# Etch stop on oxide as a saddle-node: solution key

## Problem (20 points)

A CHF₃ plasma etches silicon dioxide through a fluorocarbon film of thickness $h\ge 0$. Carbon fluxes are counted in atoms per area and time. The net supply $S>0$ is the carbon deposited minus the carbon removed by every process that does not involve the oxide; it is taken as independent of $h$. The oxide consumes film carbon at the rate

$$R(h)=C_0\left(1-e^{-h/a}\right)e^{-h/L}.$$

The first factor describes the availability of carbon at the oxide, with length $a$. The second describes the attenuation of ion activation by the film, with length $L$. The film has a constant carbon density $n$, so

$$n\,\frac{dh}{dt}=S-R(h).$$

The oxide removal rate is taken as proportional to $R$. The bias, of magnitude $V$, enters through the assumed law

$$C_0=K\left(\sqrt{V/V_0}-1\right),\qquad V>V_0,$$

while $S$ is held fixed when $V$ changes.

All material parameters belong to a model system and are assumed: $S=$ 2 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$, $K=$ 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$, $V_0=$ 50 V, $n=$ 5 × 10²² $\mathrm{cm^{-3}}$ and $a=$ 1 nm. Parts (a) to (d) use the smallest model, $L=a$.

- **(a)** Find all steady films and the condition for their existence. (4 points)
- **(b)** Determine their stability and the fate of any initial film. (5 points)
- **(c)** Evaluate the films at $V=$ 200 V, decide the fate of films that start at 1.0 nm and 1.5 nm, and find the transition bias. (4 points)
- **(d)** At $V=$ 150 V, find the time in which a bare surface acquires a film of 5 nm. (4 points)
- **(e)** Derive the existence condition for general $a$ and $L$, and compare. (3 points)

## (a) Steady films for $L=a$

Put $x=e^{-h/a}$, with $0<x\le 1$, and $s=S/C_0$. The consumption becomes a quadratic polynomial:

$$\frac{R}{C_0}=x(1-x)=\frac14-\left(x-\frac12\right)^2 .$$

A steady film requires $x(1-x)=s$, hence

$$x_\pm=\frac{1\pm r}{2},\qquad r=\sqrt{1-4s}.$$

The roots are real if and only if $s\le 1/4$. For $0<s\le 1/4$ we have $0\le r<1$, so both roots lie between 0 and 1 and correspond to positive thicknesses:

$$h_{\text{thin}}=a\ln\frac{2}{1+r},\qquad h_{\text{thick}}=a\ln\frac{2}{1-r}.$$

The result is:

- $S<C_0/4$: two steady films;
- $S=C_0/4$: one steady film, at $h_c=a\ln 2$;
- $S>C_0/4$: no steady film.

## (b) Stability and runaway

A small deviation $\delta$ from a steady film obeys $d\delta/dt=-(R'/n)\,\delta$. Since $dx/dh=-x/a$,

$$R'(h)=\frac{C_0}{a}\,x(2x-1).$$

At the two steady films this gives

$$R'(h_{\text{thin}})=\frac{C_0}{2a}\,r(1+r),\qquad R'(h_{\text{thick}})=-\frac{C_0}{2a}\,r(1-r).$$

For $S<C_0/4$, the thin film is therefore stable and the thick film unstable. Their time constants for decay and growth of a deviation are

$$t_{\text{thin}}=\frac{2na}{C_0\,r(1+r)},\qquad t_{\text{thick}}=\frac{2na}{C_0\,r(1-r)}.$$

Both diverge as $r\to 0$, where the two films merge.

The sign of $S-R$ settles the fate of films far from the steady ones:

| Initial thickness | Sign of $dh/dt$ | Fate |
|---|---|---|
| $0\le h<h_{\text{thin}}$ | positive | grows to $h_{\text{thin}}$ |
| $h_{\text{thin}}<h<h_{\text{thick}}$ | negative | shrinks to $h_{\text{thin}}$ |
| $h>h_{\text{thick}}$ | positive | grows without bound |

The thick solution is thus the threshold for runaway deposition. Beyond it $R$ falls towards zero as $h$ grows, so $dh/dt$ tends to $S/n$ and oxide removal tends to zero. This is the etch stop.

At $S=C_0/4$ the single steady film attracts thinner films and repels thicker ones, because $dh/dt>0$ on both sides. Expansion about $h_c$ gives, to second order in $h-h_c$,

$$n\,\frac{dh}{dt}=\left(S-\frac{C_0}{4}\right)+\frac{C_0}{4a^2}(h-h_c)^2 .$$

The quadratic coefficient is nonzero, and the constant term changes sign at a nonzero rate with $S$. These are the conditions for a saddle-node bifurcation.

## (c) Numbers and the transition bias

At 200 V the law for $C_0$ gives $C_0=$ 1.00 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$ and $s=$ 0.200, which is below 1/4. The steady films are:

| Film | Thickness (nm) | Time constant (s) | Character |
|---|---|---|---|
| thin | 0.324 | 1.55 | stable |
| thick | 1.29 | 4.05 | unstable |

The film that starts at 1.0 nm lies between the two solutions. It initially shrinks at 0.0651 nm/s and ends at the thin solution. The film that starts at 1.5 nm lies above the threshold. It initially grows at 0.0533 nm/s, and its growth rate tends to $S/n=$ 0.400 nm/s. At the same bias and supply, the initial thickness therefore decides between continued etching and etch stop.

The transition bias $V_c$ follows from $S=C_0/4$:

$$\sqrt{\frac{V_c}{V_0}}-1=\frac{4S}{K}\quad\Longrightarrow\quad V_c=V_0\left(1+\frac{4S}{K}\right)^2 .$$

Its value is 162 V. Because $C_0$ increases with $V$, steady films exist for $V\ge V_c$ and are absent for $V_0<V<V_c$.

The condition $S=C_0/4$ marks the merger of the two steady films, which the figure shows through the growth rate $dh/dt=(S-R)/n$ for $L=a$ at three biases, with $S=$ 2 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$, $K=$ 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$, $V_0=$ 50 V, $n=$ 5 × 10²² $\mathrm{cm^{-3}}$ and $a=$ 1 nm held fixed. At 200 V the curve crosses zero twice, downwards at the stable thin film and upwards at the runaway threshold. At $V_c$ it only touches zero, at $h=a\ln 2$, and at 150 V it stays positive, so that every film grows.

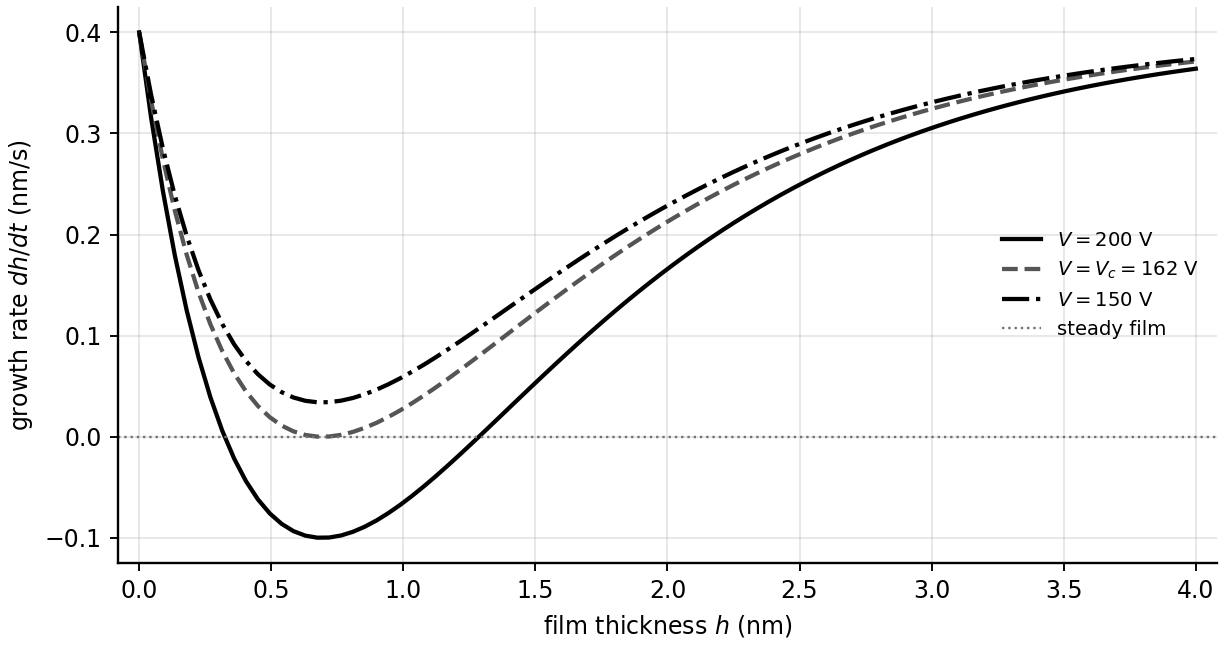

On a steady film $R=S$, whatever the value of $V$. As the bias is lowered towards $V_c$ at fixed $S$, the steady oxide removal rate therefore stays constant. Below $V_c$ the film grows without bound and the removal rate tends to zero. The long-time removal rate is discontinuous at the transition.

## (d) Growth below the transition bias

At 150 V, $C_0=$ 7.32 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$ and $s=$ 0.273, which exceeds 1/4. Define $u=e^{h/a}$ and the scaled time $\theta=C_0t/(na)$. The film equation becomes

$$\frac{du}{d\theta}=\frac{su^2-u+1}{u}.$$

For $s>1/4$ the numerator has no real zero and is positive. A bare surface has $u=1$. The time to reach $U=e^{h_f/a}$, with $h_f$ the final thickness, is

$$\theta=\int_1^U\frac{u\,du}{su^2-u+1}.$$

Write $u=\left[(2su-1)+1\right]/(2s)$ and set $D=\sqrt{4s-1}$. The first part integrates to a logarithm and the second to an inverse tangent:

$$\theta=\frac{1}{2s}\ln\frac{sU^2-U+1}{s}+\frac{1}{sD}\left[\arctan\frac{2sU-1}{D}-\arctan\frac{2s-1}{D}\right].$$

With $h_f=$ 5 nm, the time $t=na\theta/C_0$ is 33.4 s. Without consumption by the oxide it would be $nh_f/S=$ 12.5 s. The difference arises from the factor $S-R$ in the growth rate, which is smallest at $h=a\ln 2$. There the film grows at

$$\left.\frac{dh}{dt}\right|_{\min}=\frac{S-C_0/4}{n},$$

or 0.0340 nm/s. When the film reaches 5 nm, the oxide consumes 2.45 % of the supplied carbon.

## (e) Comparison with the general condition

For arbitrary positive $a$ and $L$,

$$R'(h)=C_0e^{-h/L}\left[\left(\frac1a+\frac1L\right)e^{-h/a}-\frac1L\right].$$

The bracket decreases with $h$, from $1/a$ at $h=0$ to $-1/L$ as $h\to\infty$. It therefore has one zero, given by

$$e^{-h_c/a}=\frac{a}{a+L},\qquad h_c=a\ln\left(1+\frac La\right).$$

Thus $R$ rises from zero to one maximum and then falls towards zero. Substitution of $h_c$ gives the largest supply for which a steady film exists:

$$\boxed{S_c=C_0\,\frac{L}{a+L}\left(\frac{a}{a+L}\right)^{a/L}}$$

For $0<S<S_c$ there is one steady film on each side of $h_c$. The thin one has $R'>0$ and is stable. The thick one has $R'<0$ and is the runaway threshold. At $S=S_c$ they coincide, and for $S>S_c$ neither exists. The curvature at the maximum,

$$R''(h_c)=-\frac{C_0}{aL}\left(\frac{a}{a+L}\right)^{a/L},$$

is nonzero, so the merger is a saddle-node for every positive $a$ and $L$.

With $L=a$ the boxed expression gives $C_0\cdot\frac12\cdot\frac12=C_0/4$, and $h_c=a\ln2$. Both agree with part (a).

Two further ratios provide elementary checks. For $L=a/2$, put $w=e^{-h/a}$; for $L=2a$, put $w=e^{-h/L}$. In each case $R/C_0$ is a cubic polynomial whose maximum follows from one derivative. The last column uses $V_c=V_0(1+SC_0/(KS_c))^2$ with the assumed parameters above; the ratio $S_c/C_0$ does not depend on bias.

| $L/a$ | $R/C_0$ | Maximum at | $S_c/C_0$ | Value | $V_c$ (V) |
|---|---|---|---|---|---|
| 1/2 | $w^2(1-w)$ | $w=2/3$ | $4/27$ | 0.148 | 276 |
| 1 | $x(1-x)$ | $x=1/2$ | $1/4$ | 0.250 | 162 |
| 2 | $w(1-w^2)$ | $w=1/\sqrt3$ | $2/(3\sqrt3)$ | 0.385 | 115 |

The boxed formula reproduces all three maxima. At 200 V the model with $L=a/2$ has no steady film, whereas the models with $L=a$ and $L=2a$ each have a stable thin film and a runaway threshold.